# Yield of a passivated film with a dissipative gradient length

Dear colleague,

An aluminium layer held between two oxides that do not slip needs a larger shear stress to flow than the same metal slipping uniformly. With one material length $L$ in the dissipation, the ratio of the film thickness $h$ to $L$ follows in closed form from the ratio of the two stresses. Here is the full derivation, and then the numbers for your layer.

## 1. Premises and conventions

The coordinate $y$ runs through the film from one oxide face, $y=0$, to the other, $y=h$. The film is sheared along $x$, everything is uniform in the plane, and inertia and body forces are absent. Equilibrium then reads $d\sigma_{xy}/dy=0$, so the shear stress $\sigma_{xy}=\tau$ is the same at every depth. I take $\tau>0$.

Let $g(y)$ be the plastic shear rate. The premises about it are these.

1. Slip dissipates, per unit volume, the power $\tau_0\sqrt{g^2+L^2g'^2}$, where $g'=dg/dy$. The constants $\tau_0$ and $L$ are positive and do not change with strain or rate.
2. No plastic work is stored. The plastic power supplied by the stress therefore equals the dissipation.
3. The oxides do not slip, so $g=0$ outside both faces.

Inside the film, $g$ is continuous and is the integral of an integrable $g'$. It may tend to nonzero values $g(0)$ and $g(h)$ at the faces and drop to zero there. The cost of such a drop follows from premise 1. Replace it by a linear ramp from $0$ to $G$ over a width $\delta$. Because $|b|\le\sqrt{a^2+b^2}\le|a|+|b|$, the ramp dissipates, per unit area, between $\tau_0L|G|$ and $\tau_0(L|G|+|G|\delta/2)$. As $\delta\to0$ this becomes $\tau_0L|G|$. The total dissipation per unit film area is thus

$$
D[g]=\tau_0\left\{\int_0^h\sqrt{g^2+L^2g'^2}\,dy+L|g(0)|+L|g(h)|\right\}.
$$

By premise 2, slip at stress $\tau$ requires a nonzero $g$ with

$$
\tau\int_0^h g\,dy=D[g].
$$

The yield stress $\tau_Y$ is the smallest $\tau$ for which such a $g$ exists, and I write $T=\tau_Y/\tau_0$. For uniform slip without the face terms, the balance would give $\tau=\tau_0$. This fixes the meaning of $\tau_0$.

## 2. A lower bound on the dissipation

For any angle $\varphi$,

$$
g^2+L^2g'^2-(g\cos\varphi+Lg'\sin\varphi)^2=(g\sin\varphi-Lg'\cos\varphi)^2\ge0 .
$$

Hence

$$
\sqrt{g^2+L^2g'^2}\ \ge\ g\cos\varphi+Lg'\sin\varphi .
$$

The angle may depend on $y$, and we are free to choose it. Integrating the last term by parts gives

$$
\int_0^h(g\cos\varphi+Lg'\sin\varphi)\,dy
=\int_0^h g\left[\cos\varphi-L\frac{d\sin\varphi}{dy}\right]dy+L\big[g\sin\varphi\big]_0^h .
$$

We want the right side to depend on $g$ through its integral alone. So let the square bracket be a constant $T>1$, and let the boundary terms be covered by the face dissipation:

$$
\cos\varphi-L\frac{d\sin\varphi}{dy}=T,\qquad \varphi(0)=\frac{\pi}{2},\qquad \varphi(h)=-\frac{\pi}{2}.
$$

(I use the letter $T$ already. Section 3 shows that this constant is the yield ratio.)

For $|\varphi|<\pi/2$ the differential equation is equivalent to

$$
\frac{dy}{d\varphi}=-\frac{L\cos\varphi}{T-\cos\varphi}.
$$

Its right side is negative, so $y$ falls steadily as $\varphi$ rises, and the relation can be inverted to a continuous $\varphi(y)$. The derivative of $\sin\varphi$ with respect to $y$ is $(\cos\varphi-T)/L$, which stays bounded up to the faces, so the integration by parts is legitimate. Both end conditions can be met if the thickness is

$$
\frac hL=\int_{-\pi/2}^{\pi/2}\frac{\cos\varphi}{T-\cos\varphi}\,d\varphi .
$$

This equation selects one $T$ for each thickness. At every interior angle the integrand decreases as $T$ increases, so the integral decreases too. It tends to zero for $T\to\infty$. For $T\to1$ it grows without bound, because the integrand approaches $\cos\varphi/(1-\cos\varphi)$, which behaves as $2/\varphi^2$ near $\varphi=0$. Every positive $h/L$ is therefore reached exactly once.

With this $\varphi$, the boundary term is $-Lg(h)-Lg(0)$. Adding the face dissipation gives

$$
\frac{D[g]}{\tau_0}\ge T\int_0^h g\,dy+L\big(|g(0)|-g(0)\big)+L\big(|g(h)|-g(h)\big)\ge T\int_0^h g\,dy .
$$

The same bound holds for $-g$, and $D[-g]=D[g]$. Therefore

$$
D[g]\ge T\tau_0\left|\int_0^h g\,dy\right| .
$$

If $0<\tau<T\tau_0$, no nonzero $g$ can satisfy the power balance. When $\int g\,dy\ne0$, the supplied power is smaller than $T\tau_0|\int g\,dy|$ and so smaller than $D$. When $\int g\,dy=0$, the supplied power is zero while $D$ is positive. The film does not yield below $T\tau_0$.

## 3. The slip profile that reaches the bound

It remains to show that slip is possible at $\tau=T\tau_0$. The bound becomes an equality if $g\ge0$ and the pair $(g,Lg')$ points along $(\cos\varphi,\sin\varphi)$, that is, if

$$
Lg'=g\tan\varphi .
$$

Divide by $g$ and change the variable from $y$ to $\varphi$:

$$
\frac{d\ln g}{d\varphi}=\frac{g'}{g}\,\frac{dy}{d\varphi}
=\frac{\tan\varphi}{L}\left(-\frac{L\cos\varphi}{T-\cos\varphi}\right)
=-\frac{\sin\varphi}{T-\cos\varphi}.
$$

The integral is $\ln g=-\ln(T-\cos\varphi)+\text{const}$. Let $g_0$ be the value at mid-thickness, where $\varphi=0$ by symmetry. Then

$$
g=g_0\,\frac{T-1}{T-\cos\varphi}.
$$

This profile is positive. It rises from one face to the middle and falls to the other face, so $g'$ is integrable even though it is unbounded at the faces. All conditions for equality are met, and slip can start at $\tau=T\tau_0$. With the result of Section 2, this proves $\tau_Y=T\tau_0$.

The value of $g$ just inside either face is

$$
\frac{g(0)}{g_0}=\frac{g(h)}{g_0}=\frac{T-1}{T}.
$$

Slip thus remains finite up to the oxide and stops there in a step.

You can check the power balance directly. Put $A=g_0(T-1)$ and use $\sqrt{g^2+L^2g'^2}=g/\cos\varphi$. Then

$$
\int_0^h g\,dy=AL\int_{-\pi/2}^{\pi/2}\frac{\cos\varphi\,d\varphi}{(T-\cos\varphi)^2},
$$

$$
\frac{D}{\tau_0}=AL\left[\int_{-\pi/2}^{\pi/2}\frac{d\varphi}{(T-\cos\varphi)^2}+\frac2T\right].
$$

Since

$$
\frac{d}{d\varphi}\,\frac{\sin\varphi}{T-\cos\varphi}=\frac{T\cos\varphi-1}{(T-\cos\varphi)^2},
$$

the integral of the right side from $-\pi/2$ to $\pi/2$ is $2/T$. It follows that $D=T\tau_0\int g\,dy$, as required.

## 4. The thickness relation in closed form

Write the integrand of the thickness equation as

$$
\frac{\cos\varphi}{T-\cos\varphi}=\frac{T}{T-\cos\varphi}-1 .
$$

The integrand is even, so

$$
\frac hL=2T\int_0^{\pi/2}\frac{d\varphi}{T-\cos\varphi}-\pi .
$$

Substitute $u=\tan(\varphi/2)$, for which $d\varphi=2\,du/(1+u^2)$ and $\cos\varphi=(1-u^2)/(1+u^2)$. The limits become $0$ and $1$:

$$
\int_0^{\pi/2}\frac{d\varphi}{T-\cos\varphi}
=\int_0^1\frac{2\,du}{(T-1)+(T+1)u^2}
=\frac{2}{\sqrt{T^2-1}}\arctan\sqrt{\frac{T+1}{T-1}} .
$$

The result is

$$
\boxed{\;\frac hL=\frac{4T}{\sqrt{T^2-1}}\arctan\sqrt{\frac{T+1}{T-1}}-\pi,\qquad \tau_Y=T\tau_0\;}
$$

The relation is explicit in the direction you need for evaluating a measurement. Within this model, a known $\tau_0$ and a measured $\tau_Y$ give $T$. The right side then gives $h/L$, and the thickness gives $L$.

## 5. Thin and thick films

**Thin films.** Inside the interval, $0<\cos\varphi\le1$, so $T-1\le T-\cos\varphi<T$. Since $\int_{-\pi/2}^{\pi/2}\cos\varphi\,d\varphi=2$, the thickness integral obeys

$$
\frac2T<\frac hL<\frac{2}{T-1},
\qquad\text{hence}\qquad
\frac{2L}{h}<T<1+\frac{2L}{h}.
$$

These bounds hold at every thickness. Dividing them by $2L/h$ and letting $h/L\to0$ gives

$$
T\to\frac{2L}{h}\qquad\text{in the sense}\qquad \frac{Th}{2L}\to1 .
$$

The upper bound also has a direct meaning. Uniform slip up to both faces dissipates $\tau_0g(h+2L)$ per unit area and would need the stress $\tau_0(1+2L/h)$. The curved profile of Section 3 lowers that stress.

**Thick films.** Put $\varepsilon=T-1$ and use $\arctan(1/z)=\pi/2-\arctan z$ for $z>0$. The boxed relation becomes

$$
\frac hL=\frac{1+\varepsilon}{\sqrt{\varepsilon(2+\varepsilon)}}\left[2\pi-4\arctan\sqrt{\frac{\varepsilon}{2+\varepsilon}}\,\right]-\pi .
$$

For $\varepsilon\to0$, the term with $2\pi$ is $\sqrt2\,\pi/\sqrt\varepsilon$ plus a remainder that vanishes. The term with the arctangent tends to $-2$. Thus

$$
\frac hL=\frac{\sqrt2\,\pi}{\sqrt\varepsilon}-(\pi+2)+o(1).
$$

The leading term gives

$$
T-1\simeq\frac{2\pi^2L^2}{h^2}\qquad (h/L\to\infty).
$$

The constant $\pi+2$ shows how this limit is approached. Keeping it replaces $h/L$ by $h/L+\pi+2$ in the denominator. The simple thick-film form therefore requires $h$ to be large compared with $(\pi+2)L$, which is a stronger condition than $h>L$.

## 6. Your aluminium layer between oxides

Take $h=$ 1000 nm. For the plastic constants I assume $\tau_0=$ 30 MPa and $L=$ 300 nm. The yield stress below is therefore a result of the model with these two assumed values.

The thickness ratio is $h/L=$ 3.33. Solving the boxed relation for $T$ gives

- yield ratio: $T=$ 1.444
- yield stress: $\tau_Y=$ 43.3 MPa
- slip rate just inside the oxide, relative to mid-thickness: $(T-1)/T=$ 0.308

The general bounds of Section 5 are 0.600 and 1.60, and $T$ lies between them. The thick-film form would give 2.78, far above the solution. Here $(\pi+2)L$ is 1540 nm, which exceeds the film thickness, so the condition for that form is not met.

The full solution for $T-1$ is compared here with the upper bound $2L/h$ and with the thick-film form, without and with the constant $\pi+2$, as $h/L$ varies; the vertical line marks your layer at $h/L=$ 3.33. The solution follows the upper bound in thin films and bends away from it towards the thick-film form, which it approaches only slowly. Keeping the constant $\pi+2$ brings the thick-film form close to the solution at much smaller thickness.

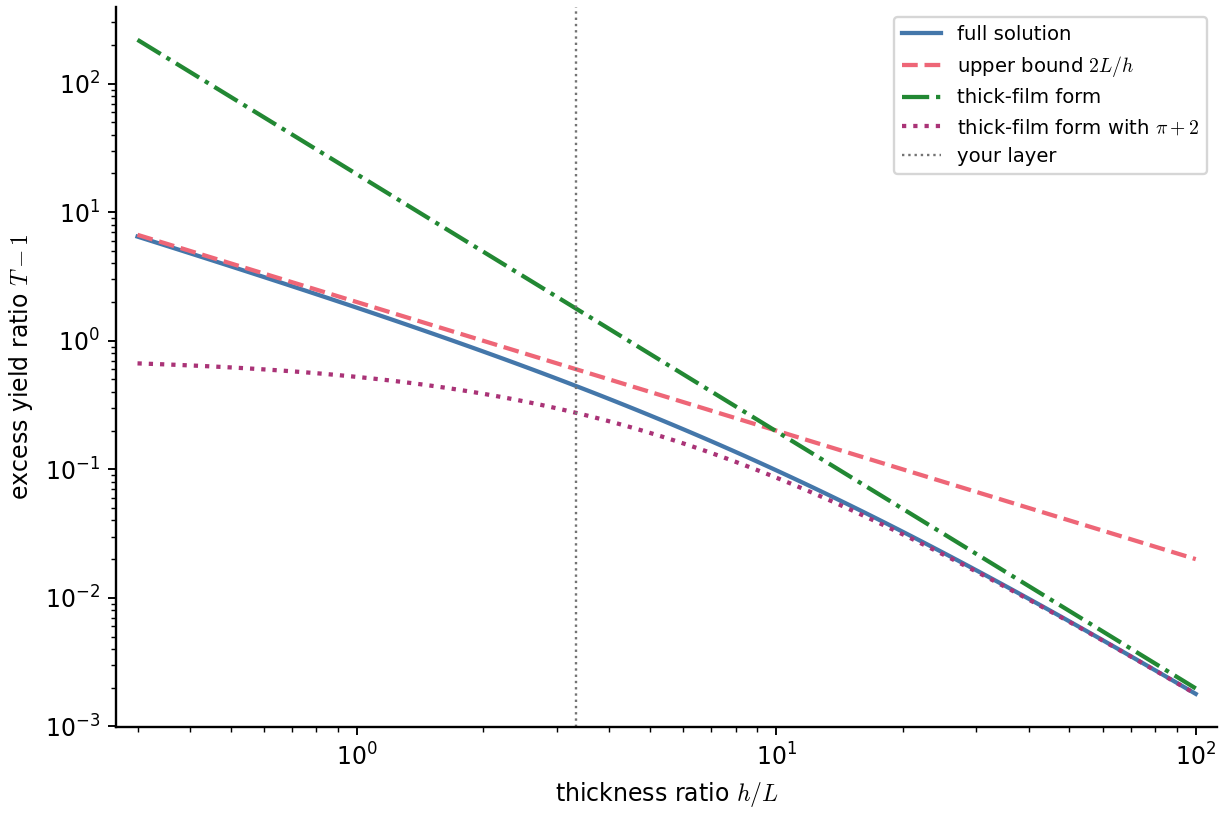

A trial profile tests the number without using $\varphi$ at all. Let $s=2y/h-1$ and take $g\propto1-2s^2/3$. The power balance for this profile requires the stress ratio

$$
\frac97\left[\int_0^1\sqrt{\left(1-\frac{2s^2}{3}\right)^2+\left(\frac{8Ls}{3h}\right)^2}\,ds+\frac{2L}{3h}\right].
$$

Its value is 1.446. It lies above $T$, as the lower bound on $D$ demands, and by less than one percent.

For the displacement at which to look for yield, I assume a single-crystal layer with cube axes along $x$ and $y$, linear elasticity up to yield, and a displacement along $x$ that depends on $y$ alone. The elastic shear strain is then $\tau/C_{44}$. The compiled room-temperature value for aluminium is $C_{44}=$ 28.34 GPa (listed by D. N. Blaschke). At yield the shear strain is 0.153 %, and one oxide face has moved relative to the other by

$$
\Delta u=\frac{h\,\tau_Y}{C_{44}},
$$

which is 1.53 nm.